# Logarithmic term of the Fock expansion at triple coalescence

## Statement

Two electrons at $\mathbf r_1$ and $\mathbf r_2$ move in the field of a fixed point charge $Z>0$. In atomic units, or in the effective atomic units of a medium, the Hamiltonian is $H=-\tfrac12\Delta+V$, and the Schrödinger equation reads

$$\Delta\psi=2(V-E)\psi,\qquad \Delta=\nabla_1^2+\nabla_2^2,\qquad V=-\frac Z{r_1}-\frac Z{r_2}+\frac1{r_{12}}. \tag{1}$$

Here $r_{12}=|\mathbf r_1-\mathbf r_2|$. The angle between $\mathbf r_1$ and $\mathbf r_2$ is $\theta$, and $x=\cos\theta$. The hyperradius is $\rho=(r_1^2+r_2^2)^{1/2}$, and triple coalescence is the point $\rho=0$. The premises are:

1. The state is a singlet S state: $\psi$ is symmetric under exchange of the electrons and invariant under their joint rotation.
2. $\psi$ has a finite, nonzero limit at $\rho=0$, normalised to 1.
3. Near $\rho=0$, $\psi$ has an expansion in terms $\rho^k(\ln\rho)^p f_{kp}$ that may be differentiated term by term. The integers $k$ and $p$ are non-negative, finitely many $p$ occur for each $k$, and the $f_{kp}$ are continuous functions of direction on the unit sphere $S^5$ of the six-dimensional configuration space.

Under these premises

$$\boxed{\psi=1-Z(r_1+r_2)+\frac{r_{12}}2+C\,(\mathbf r_1\!\cdot\!\mathbf r_2)\ln(r_1^2+r_2^2)+O(\rho^2),\qquad C=-Z\,\frac{\pi-2}{3\pi}.} \tag{2}$$

The coefficient $C$ equals −0.121 $Z$ and does not depend on the energy. Premise 3 permits logarithms without requiring them. Equation (1) forces this one, because its source at order $\rho^2$ is not orthogonal to the hyperspherical harmonic $\mathbf r_1\cdot\mathbf r_2/\rho^2$.

## The equations order by order

Let $\psi_k$ collect the terms that carry $\rho^k$, so that $\psi_0=1$. The operator $\Delta$ lowers the power of $\rho$ by two, and multiplication by $V$ lowers it by one. Equation (1) therefore separates into a chain that begins with

$$\Delta\psi_1=2{V},\qquad \Delta\psi_2=2{V}\psi_1-2E\equiv S. \tag{3}$$

Since $\nabla_i^2r_i=2/r_i$ and $\nabla_i^2r_{12}=2/r_{12}$ for each electron $i$, the first equation is solved by

$$\psi_1=-Z(r_1+r_2)+\tfrac12r_{12}. \tag{4}$$

The uniqueness of this solution is proved in the mended derivation. Inserting (4) into (3) gives the second-order source,

$$S=4Z^2+1-2E+2Z^2A-ZB, \tag{5}$$

$$A=\frac{r_1}{r_2}+\frac{r_2}{r_1},\qquad B=r_{12}\left(\frac1{r_1}+\frac1{r_2}\right)+\frac{2(r_1+r_2)}{r_{12}}.$$

## A wrong attempt: a pure power series

**This attempt is wrong: its starting line (6) is false, and so is its answer (9).**

Suppose that $\psi$ is a power series in the three distances,

$$\psi=\sum_{l,m,n\ge0}c_{lmn}\,r_1^{\,l}\,r_2^{\,m}\,r_{12}^{\,n}.\qquad\text{(wrong)} \tag{6}$$

The first-order term (4) has this form. The second-order term must then be a quadratic polynomial that is symmetric under exchange,

$$Q=c_1(r_1^2+r_2^2)+c_2r_{12}^2+c_3r_1r_2+c_4r_{12}(r_1+r_2).$$

The product rule, with $\nabla_1r_1\cdot\nabla_1r_{12}=(r_1-r_2x)/r_{12}$ and its counterpart for electron 2, gives

$$\Delta(r_1^2+r_2^2)=\Delta r_{12}^2=12,\qquad \Delta(r_1r_2)=2{A},\qquad \Delta[r_{12}(r_1+r_2)]=2(B+W),$$

where

$$W=\frac{(r_1+r_2)(1-x)}{r_{12}}. \tag{7}$$

The function $W$ depends on direction and not on $\rho$. It is bounded, since the identity

$$r_{12}^2=\tfrac12(r_1+r_2)^2(1-x)+\tfrac12(r_1-r_2)^2(1+x)$$

implies $0\le W\le\sqrt{2(1-x)}\le2$. The equation $\Delta Q=S$ becomes

$$\bigl[12(c_1+c_2)-4Z^2-1+2E\bigr]+2(c_3-Z^2)A+(2c_4+Z)B+2c_4W=0. \tag{8}$$

If the series exists, (8) holds in every configuration, and the coefficients can be read off from convenient ones.

- As $r_{12}\to0$ at fixed $\rho$, $B$ diverges while $A$ and $W$ stay bounded. Hence $c_4=-Z/2$.
- As $r_1\to0$ at fixed $\rho$, $A$ diverges. Hence $c_3=Z^2$.
- At $\theta=0$ with $r_1\ne r_2$, $W$ vanishes. Hence $c_1+c_2=(4Z^2+1-2E)/12$.

With $r_{12}^2=\rho^2-2(\mathbf r_1\cdot\mathbf r_2)$ and the free constant $\beta=-2c_2$, the attempt ends in

$$\psi=1+\psi_1+Q+O(\rho^3),\qquad\text{(wrong)} \tag{9}$$

$$Q=\frac{4Z^2+1-2E}{12}\,\rho^2+Z^2r_1r_2-\frac Z2\,r_{12}(r_1+r_2)+\beta\,\mathbf r_1\!\cdot\!\mathbf r_2. \tag{10}$$

This expression cancels the Coulomb poles in both equations (3) and contains no logarithm.

## The symptom

The local energy $H\psi/\psi$ of an eigenfunction equals $E$ wherever it is defined. Putting the coefficients just found back into (8) leaves

$$\Delta Q-S=-ZW. \tag{11}$$

Let $\rho\to0$ along a ray on which none of the three distances vanishes. Terms of degree three and higher contribute $O(\rho)$ to $(H-E)\psi$ on such a ray, so the local energy of (9) has the limiting error

$$\delta\equiv\lim_{\rho\to0}\left(\frac{H\psi}{\psi}-E\right)=-\tfrac12(\Delta Q-S)=\tfrac12ZW. \tag{12}$$

With both electrons on the same side of the charge, $\theta=0$, this gives $\delta=0$. With the electrons on opposite sides, $\theta=\pi$, one has $r_{12}=r_1+r_2$, $W=2$ and $\delta=Z$.

**The local energy at the coalescence point depends on the direction of approach.** No choice of $E$ or $\beta$ removes this dependence, because neither appears in (12). Higher terms of the series cannot remove it, because their contribution vanishes with $\rho$.

## The faulty line

The faulty line is (6). Each of the three conditions on the coefficients is a necessary consequence of it, and together they contradict (8) at $\theta=\pi$. No solution that satisfies the first two premises is therefore a power series in $r_1$, $r_2$ and $r_{12}$.

Line (6) contains two restrictions: it makes $\psi_2$ a polynomial in the distances, and it makes $\psi_2$ equal to $\rho^2$ times a function of direction. The next section shows that dropping the first restriction is not enough.

## The mended derivation

### Hyperspherical form

Put $r_1=\rho\cos\alpha$ and $r_2=\rho\sin\alpha$ with $0\le\alpha\le\pi/2$. The normalised average over $S^5$ of a rotation-invariant function is

$$\langle f\rangle=\frac{16}{\pi}\int_0^{\pi/2}\sin^2\!\alpha\,\cos^2\!\alpha\;d\alpha\;\frac12\int_{-1}^1f\,dx. \tag{13}$$

The Laplacian is

$$\Delta=\frac{\partial^2}{\partial\rho^2}+\frac5\rho\frac{\partial}{\partial\rho}-\frac{\Lambda^2}{\rho^2}.$$

The operator $\Lambda^2$ is self-adjoint on $S^5$ and has the eigenvalues $K(K+4)$ with $K$ a non-negative integer. Its eigenfunctions, the hyperspherical harmonics, are the homogeneous harmonic polynomials of degree $K$ restricted to the sphere. With $\ell=\ln\rho$ and $f$ a function of direction,

$$\Delta\bigl(\rho^k\ell^pf\bigr)=\rho^{k-2}\Bigl\{\ell^p\bigl[k(k+4)-\Lambda^2\bigr]f+p(2k+4)\,\ell^{p-1}f+p(p-1)\,\ell^{p-2}f\Bigr\}. \tag{14}$$

### First order

The difference of two solutions of the first equation in (3) is annihilated by $\Delta$. By (14), the coefficient of its highest power of $\ell$ obeys $(5-\Lambda^2)f=0$ and is a harmonic with $K=1$. Such a harmonic is linear in the Cartesian coordinates, and no nonzero linear function is invariant under rotation. The difference therefore vanishes, and (4) is unique.

### Second order

The rotation-invariant quadratic forms are spanned by $r_1^2$, $r_2^2$ and $\mathbf r_1\cdot\mathbf r_2$. The harmonic ones among them are spanned by $r_1^2-r_2^2$ and $\mathbf r_1\cdot\mathbf r_2$. The first of these is odd under exchange, which leaves one $K=2$ harmonic for a singlet S state:

$$Y=\frac{\mathbf r_1\cdot\mathbf r_2}{\rho^2}=x\sin\alpha\cos\alpha,\qquad \langle Y^2\rangle=\frac{16}{3\pi}\int_0^{\pi/2}\sin^4\!\alpha\,\cos^4\!\alpha\;d\alpha=\frac1{16}. \tag{15}$$

Keep the polynomial (10), which accounts for the poles of $S$, and write $\psi_2=Q+\chi$. By (11) the remainder has a bounded source:

$$\Delta\chi=ZW.$$

Suppose that the highest power of $\ell$ in $\chi$ is $p\ge2$, with coefficient $f_p$. The terms in $\ell^p$ of (14) make $f_p$ a multiple of $Y$. The terms in $\ell^{p-1}$ give $(12-\Lambda^2)f_{p-1}+8pf_p=0$. Self-adjointness of $\Lambda^2$ implies

$$\langle Y\,(12-\Lambda^2)f\rangle=0 \tag{16}$$

for every $f$ in its domain, so projection on $Y$ gives $f_p=0$. Hence $\chi=\rho^2(g+h\ln\rho)$, with

$$(12-\Lambda^2)h=0,\qquad (12-\Lambda^2)g+8h=ZW.$$

Write the solution of the first equation as $h=2CY$, so that $\rho^2h\ln\rho=C\,(\mathbf r_1\cdot\mathbf r_2)\ln\rho^2$. The second equation becomes

$$(12-\Lambda^2)g=ZW-16CY. \tag{17}$$

Projection on $Y$, with (15) and (16), fixes

$$C=Z\langle YW\rangle=\langle YS\rangle. \tag{18}$$

The last equality follows from (11), since $\Delta Q=(12-\Lambda^2)(Q/\rho^2)$ is orthogonal to $Y$. A solution free of logarithms would thus require $\langle YS\rangle=0$.

### The overlap integral

The product $YW$ is symmetric under exchange, so the average is twice the contribution of $0\le\alpha\le\pi/4$. Set $\rho=1$, $s=\sin\alpha$ and $c=\cos\alpha$. For $s<c$ the generating function of the Legendre polynomials gives

$$\frac1{r_{12}}=\sum_{l\ge0}\frac{s^l}{c^{\,l+1}}P_l(x).$$

With $x(1-x)=-\tfrac13P_0+P_1-\tfrac23P_2$ and $\tfrac12\int_{-1}^1P_lP_m\,dx=\delta_{lm}/(2l+1)$, three terms survive:

$$\frac12\int_{-1}^1\frac{x(1-x)}{r_{12}}\,dx=-\frac1{3c}+\frac{s}{3c^2}-\frac{2s^2}{15c^3}.$$

Multiplying by the remaining factor $sc\,(c+s)$ of $YW$ and by the weight in (13) gives

$$\langle YW\rangle=\frac{32}{3\pi}\int_0^{\pi/4}\left(-s^3c^3+\frac35s^5c-\frac25s^6\right)d\alpha.$$

The three integrals are

$$\int_0^{\pi/4}s^3c^3\,d\alpha=\frac1{24},\qquad\int_0^{\pi/4}s^5c\,d\alpha=\frac1{48},\qquad\int_0^{\pi/4}s^6\,d\alpha=\frac{5\pi}{64}-\frac{11}{48}.$$

Therefore

$$\langle YW\rangle=\frac{32}{3\pi}\left(\frac1{16}-\frac{\pi}{32}\right)=-\frac{\pi-2}{3\pi}. \tag{19}$$

The overlap is not zero, and (18) gives the value of $C$ stated in (2).

With this $C$, the right side of (17) is orthogonal to $Y$ by construction and to the other $K=2$ harmonics by symmetry. By the Fredholm alternative a solution $g$ exists. Its source is bounded, so elliptic regularity makes $g$ continuous on the sphere. Then $Q+\rho^2g=O(\rho^2)$, which completes the proof of (2).

Equation (17) leaves a multiple of $Y$ in $g$ free, and this multiple merges with $\beta$. Replacing $\ln\rho^2$ by $\ln(\rho^2/\rho_0^2)$ for a fixed length $\rho_0$ likewise shifts $\beta$ and leaves $C$ unchanged.

## Size of the error for a D⁻ centre in silicon

Model the D⁻ centre as two electrons bound to a point donor of charge $Z$ = 1. The electrons occupy one isotropic parabolic valley with an assumed effective mass $m^*$ = 0.3 $m_e$. All Coulomb interactions are divided by the static dielectric constant of silicon, $\varepsilon$ = 11.7 (compiled value at 300 K, Ioffe Institute). The numbers below belong to this model.

Equation (1) then holds with the units of length and energy

$$a^*=\varepsilon\,\frac{m_e}{m^*}\,a_0,\qquad E^*=\frac{m^*}{m_e}\,\frac{E_h}{\varepsilon^2},$$

where $a_0$ is the Bohr radius and $E_h$ the hartree. Their values are $a^*$ = 2.06 nm and $E^*$ = 59.6 meV. The coefficient of the logarithm is $C$ = −0.121, or $C/a^{*2}$ = −0.0284 nm$^{-2}$ in laboratory units.

### Local energy

By (12), the limiting local energy of the power series is too high by an amount that runs from zero at $\theta=0$ to $ZE^*$ = 59.6 meV at $\theta=\pi$.

Part of this error persists for any second-order term $\rho^2f$ without a logarithm, polynomial or not. For such a term $\delta=-\tfrac12[(12-\Lambda^2)f-S]$, and (16) and (18) give $\langle Y\delta\rangle=C/2$. The Cauchy–Schwarz inequality then yields

$$\langle\delta^2\rangle^{1/2}\ge\frac{|C|/2}{\langle Y^2\rangle^{1/2}}=2|C|. \tag{20}$$

The root-mean-square error over directions is thus at least 14.4 meV. The bound is attained by $Q+\rho^2g$, the correct second-order term with its logarithm deleted, for which (17) gives $\delta=8CY$. Since $|Y|\le\tfrac12$, the largest magnitude of this residual is $4|C|E^*$ = 28.9 meV. Restoring the logarithm adds $-8CY$ and makes $\delta$ vanish.

The power series (9) is compared in the figure with the correct second-order term, with and without its logarithm, through the limiting error $\delta$ as a function of $\theta$ on the rays $r_1=r_2$ of the model D⁻ centre ($Z$ = 1, $E^*$ = 59.6 meV). The error of the power series, $ZE^*\sin(\theta/2)$, rises from zero to 59.6 meV, while the residual left by deleting the logarithm, $4CE^*\cos\theta$, runs from −28.9 meV to +28.9 meV. Only with the logarithm does the error vanish at every angle.

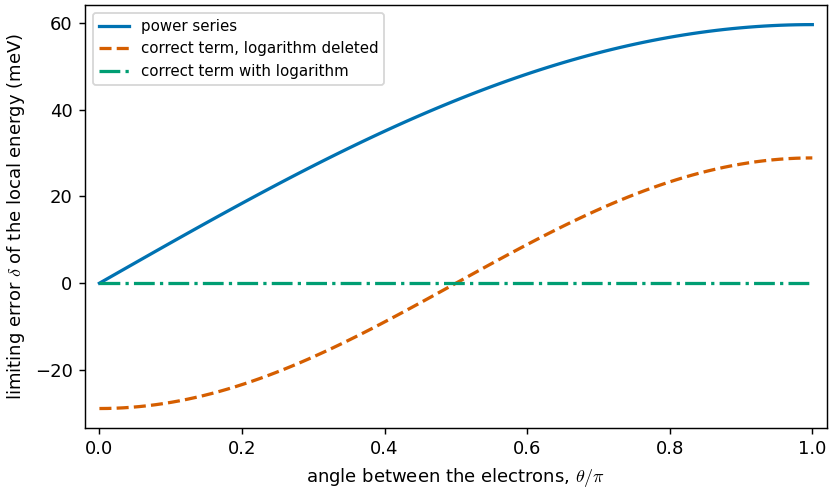

### Wave function

Take the ray $r_1=r_2$, $\theta=\pi$, on which $Y=-\tfrac12$. There the first-order term and the omitted logarithmic term $L$ are

$$\psi_1=-\frac{(2Z-1)\rho}{\sqrt2},\qquad L=-\tfrac12C\rho^2\ln\rho^2.$$

The table compares these two terms, with $\psi(0)=1$ and with $\rho$ measured in units of $a^*$ inside the logarithm.

| $\rho$ | $\rho\,a^*$ (nm) | $\psi_1$ | $L$ | $L/\psi_1$ (%) |
|---|---|---|---|---|
| 0.01 | 0.0206 | −0.00707 | −5.58 × 10⁻⁵ | 0.789 |
| 0.1 | 0.206 | −0.0707 | −0.00279 | 3.94 |
| 0.3 | 0.619 | −0.212 | −0.0131 | 6.19 |

As $\rho\to0$, the ratio $L/\psi_1$ tends to zero while $|L|/\rho^2$ grows without bound. The omitted term therefore comes to exceed every quadratic term kept in (9).

A measure of the error that is independent of the length inside the logarithm follows from the apparent coefficient of $\mathbf r_1\cdot\mathbf r_2$ at hyperradius $\rho$,

$$\Gamma(\rho)=\frac{16\,\langle Y(\psi-1-\psi_1)\rangle}{\rho^2}=C\ln\rho^2+\text{const}+o(1).$$

The power series (9) predicts that $\Gamma$ tends to a constant. In the correct solution, as $\rho\to0$, each reduction of $\rho$ by a factor of ten raises $\Gamma$ by $2|C|\ln10$ = 0.558, which is 0.131 nm$^{-2}$ for the model D⁻ centre.